# Anderson–Grüneisen parameter: identities and volume dependence of thermal expansion

## Statement

Consider a fixed amount of a homogeneous solid in a single phase under hydrostatic pressure $P$ at temperature $T$. Its volume $V(P,T)$ is smooth, and the quantities

$$\alpha=\frac1V\left(\frac{\partial V}{\partial T}\right)_P,\qquad B_T=-V\left(\frac{\partial P}{\partial V}\right)_T$$

and the heat capacity $C_V$ of the whole sample are positive. Define

$$\delta_T=-\frac{1}{\alpha B_T}\left(\frac{\partial B_T}{\partial T}\right)_P,\qquad B'=\left(\frac{\partial B_T}{\partial P}\right)_T,\qquad \gamma=\frac{\alpha B_T V}{C_V},\qquad q=\left(\frac{\partial\ln\gamma}{\partial\ln V}\right)_T .$$

Then:

1. $\displaystyle \delta_T=\left(\frac{\partial\ln\alpha}{\partial\ln V}\right)_T=B'-1+q+\left(\frac{\partial\ln C_V}{\partial\ln V}\right)_T .$
2. On an isotherm through a reference volume $V_0$, where $\alpha=\alpha_0$,
$$\ln\frac{\alpha}{\alpha_0}=\int_{V_0}^{V}\delta_T\,d\ln V .$$
If $\delta_T$ is constant on the whole interval, $\alpha/\alpha_0=(V/V_0)^{\delta_T}$.
3. The product $\alpha B_T$ is independent of volume on an interval of the isotherm if and only if $\delta_T=B'$ at every volume of that interval. In that case
$$\frac{\alpha}{\alpha_0}=\frac{B_0}{B_T(V)},\qquad B_0=B_T(V_0).$$

The equality $\delta_T=B'$ does not make $\delta_T$ constant: if $B'$ changes under compression, $\delta_T$ changes with it.

## Setting: a model of NaCl

The reference state is rock-salt NaCl at zero pressure and 300 K. The compiled elastic constants are $C_{11}$ = 49.5 GPa and $C_{12}$ = 13.11 GPa (X. Wang et al. 2016). For a cubic crystal they give the bulk modulus

$$B_0=\frac{C_{11}+2C_{12}}{3},$$

which is 25.2 GPa. The model takes this value as its isothermal modulus. Its other premises are assumed:

- $\delta_T=B'$ at every volume considered;
- $B'_0$ = 5 and $\alpha_0$ = 10⁻⁴ K⁻¹ at $V_0$;
- a Vinet isotherm, with $y=(V/V_0)^{1/3}$ and $\eta=\tfrac32(B'_0-1)$,

$$P=3B_0\,\frac{1-y}{y^2}\,e^{\eta(1-y)} .$$

The task is to find $\alpha$ after isothermal compression to $V/V_0$ = 0.7. The results below belong to this model.

## Wrong attempt: its answer is incorrect

**Every conclusion in this section from step 2 onward is wrong.**

1. At the reference volume, $\delta_T=B'_0$, which is 5.
2. Integrating $d\ln\alpha=\delta_T\,d\ln V$ gives
$$\ln\frac{\alpha}{\alpha_0}=\int_{V_0}^{V}\delta_T\,d\ln V=B'_0\ln\frac{V}{V_0}\qquad\textbf{(wrong)}.$$
3. Hence $\alpha_{\text{wrong}}=\alpha_0(V/V_0)^{B'_0}$, which is 1.68 × 10⁻⁵ K⁻¹ at the target volume.

## Symptom

The premise $\delta_T=B'$ requires $\alpha B_T$ to keep its initial value, 2.52 MPa/K. At the target volume the Vinet isotherm gives $B_T$ = 107 GPa. Multiplied by the expansion coefficient of the attempt, this yields 1.80 MPa/K. The product has fallen, so the answer contradicts the premise from which it started.

## Faulty line

The fault is the second equality in step 2. It takes $\delta_T$ out of the integral at its reference value. Under the premise, the integrand is $B'(V)$, and on the model isotherm this drops from 5 at $V_0$ to 3.42 at the target volume.

The step would be valid if $B'$ kept the value $B'_0$ throughout. Integrating $d\ln B_T=-B'\,d\ln V$ would then give $B_T=B_0(V/V_0)^{-B'_0}$, which is not the modulus of the Vinet isotherm used here.

## Mended derivation

### First identity

From the definitions,

$$\left(\frac{\partial\ln V}{\partial T}\right)_P=\alpha,\qquad \left(\frac{\partial\ln V}{\partial P}\right)_T=-\frac1{B_T}.$$

Equality of the mixed second derivatives of $\ln V$ gives

$$\left(\frac{\partial\alpha}{\partial P}\right)_T=-\left(\frac{\partial(1/B_T)}{\partial T}\right)_P=\frac1{B_T^2}\left(\frac{\partial B_T}{\partial T}\right)_P=-\frac{\alpha\,\delta_T}{B_T}.$$

At constant temperature, $\partial/\partial\ln V=-B_T\,\partial/\partial P$. Therefore

$$\left(\frac{\partial\ln\alpha}{\partial\ln V}\right)_T=-\frac{B_T}{\alpha}\left(\frac{\partial\alpha}{\partial P}\right)_T=\delta_T .$$

### Second identity

The definition of $\gamma$ can be written as

$$\ln\alpha=\ln\gamma+\ln C_V-\ln V-\ln B_T,$$

up to a constant fixed by the units. The same change of variable gives

$$\left(\frac{\partial\ln B_T}{\partial\ln V}\right)_T=-B'.$$

Differentiating $\ln\alpha$ with respect to $\ln V$ at constant $T$ then yields

$$\delta_T=q+\left(\frac{\partial\ln C_V}{\partial\ln V}\right)_T-1+B' .$$

Thus $\delta_T=B'$ is equivalent to $q+(\partial\ln C_V/\partial\ln V)_T=1$. If $C_V$ does not depend on volume, the condition becomes $q=1$.

### Volume dependence of the product

Adding the logarithmic derivatives of $\alpha$ and $B_T$ gives

$$\left(\frac{\partial\ln(\alpha B_T)}{\partial\ln V}\right)_T=\delta_T-B' .$$

The left side vanishes throughout an interval if and only if $\alpha B_T$ is constant there, which proves the third statement. Integration without that condition gives

$$\frac{\alpha}{\alpha_0}=\frac{B_0}{B_T(V)}\exp\left[\int_{V_0}^{V}(\delta_T-B')\,d\ln V\right].$$

Under the premise of the model, the exponential equals 1.

### Evaluation on the model isotherm

Since $V\,d/dV=(y/3)\,d/dy$, differentiation of the Vinet pressure gives

$$\frac{B_T}{B_0}=\frac{g(y)}{y^2}\,e^{\eta(1-y)},\qquad g(y)=2+(\eta-1)y-\eta y^2 .$$

A second differentiation gives

$$B'=\frac13\left[2+\eta y+\frac{y\,(1-\eta+2\eta y)}{g(y)}\right].$$

At $y=1$, $g=1$ and $B'=1+2\eta/3=B'_0$, as required. The mended answer is

$$\alpha=\alpha_0\,\frac{y^2}{g(y)}\,e^{-\eta(1-y)} .$$

At $V/V_0$ = 0.7 the modulus has grown by a factor of 4.25, and **the correct model value is $\alpha$ = 2.35 × 10⁻⁵ K⁻¹**.

A power law between the same two end points would need the average of $\delta_T$ over $\ln V$,

$$\bar\delta=\frac{\ln(B_T/B_0)}{\ln(V_0/V)},$$

which is 4.06, in place of the reference value 5.

### Check by heating at fixed pressure

The cyclic rule for partial derivatives gives $(\partial P/\partial T)_V=\alpha B_T$. An equation of state that satisfies the premise is therefore

$$P(V,T)=P(V,T_0)+\alpha_0B_0\,(T-T_0),$$

where $T_0$ is the reference temperature and $P(V,T_0)$ is the Vinet isotherm. Hold $P$ at its value for the target volume and solve for the volumes $V_+$ and $V_-$ at $T_0\pm\Delta T$, with $\Delta T$ = 10 K. The central difference

$$\alpha\approx\frac{\ln(V_+/V_-)}{2\,\Delta T}$$

gives 2.35 × 10⁻⁵ K⁻¹, in agreement with the mended answer.

## Size of the error

For $x=V/V_0$, the ratio of the wrong to the correct coefficient obeys

$$\ln\frac{\alpha_{\text{wrong}}}{\alpha}=B'_0\ln x+\ln\frac{B_T}{B_0}=-\int_x^1\left[B'_0-B'(u)\right]\frac{du}{u},$$

where $u$ is the running value of $V/V_0$. The first-order term in $\ln x$ cancels because $B'(1)=B'_0$. Expansion about $x=1$ leaves

$$\ln\frac{\alpha_{\text{wrong}}}{\alpha}=-\frac b2(\ln x)^2+O\!\left((\ln x)^3\right),\qquad b=\left.\frac{dB'}{d\ln V}\right|_{V_0}=\frac{\eta^2+6\eta+2}{9}.$$

Here $b$ = 8.22. The full expressions give the following values:

| $V/V_0$ | $P$ (GPa) | $B'=\delta_T$ | wrong $\alpha/\alpha_0$ | correct $\alpha/\alpha_0$ | wrong value too low by (%) |
|---|---|---|---|---|---|
| 0.95 | 1.47 | 4.63 | 0.774 | 0.782 | 0.991 |
| 0.85 | 6.11 | 4.05 | 0.444 | 0.484 | 8.24 |
| 0.7 | 21.1 | 3.42 | 0.168 | 0.235 | 28.6 |

At the target volume, holding $\delta_T$ at its reference value makes the model's thermal expansion coefficient too low by 28.6 %. The product $\alpha B_T$ is too low by the same fraction, because both calculations use the same $B_T$.

The plot below shows the correct and the wrong $\alpha/\alpha_0$ on a logarithmic scale against $V/V_0$, with $B'_0$ = 5 held fixed. The two curves leave the reference volume with the same slope, and the wrong one then falls increasingly below the correct one as compression proceeds.

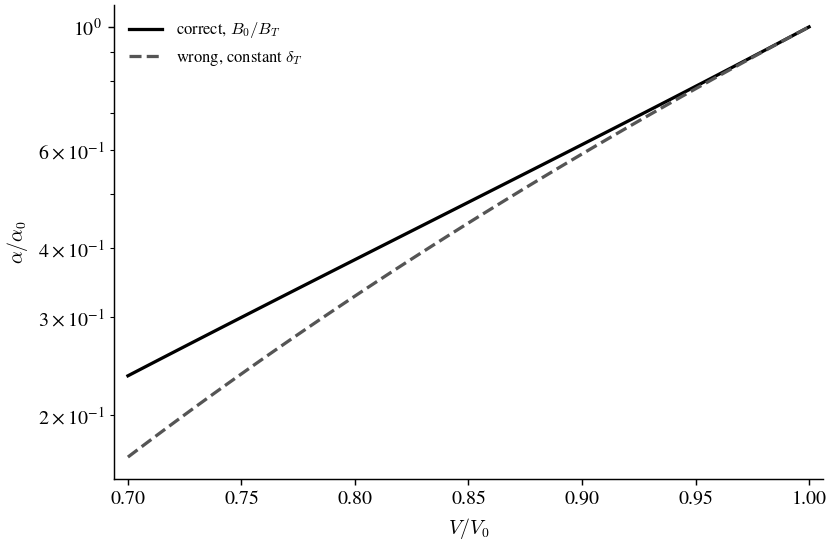

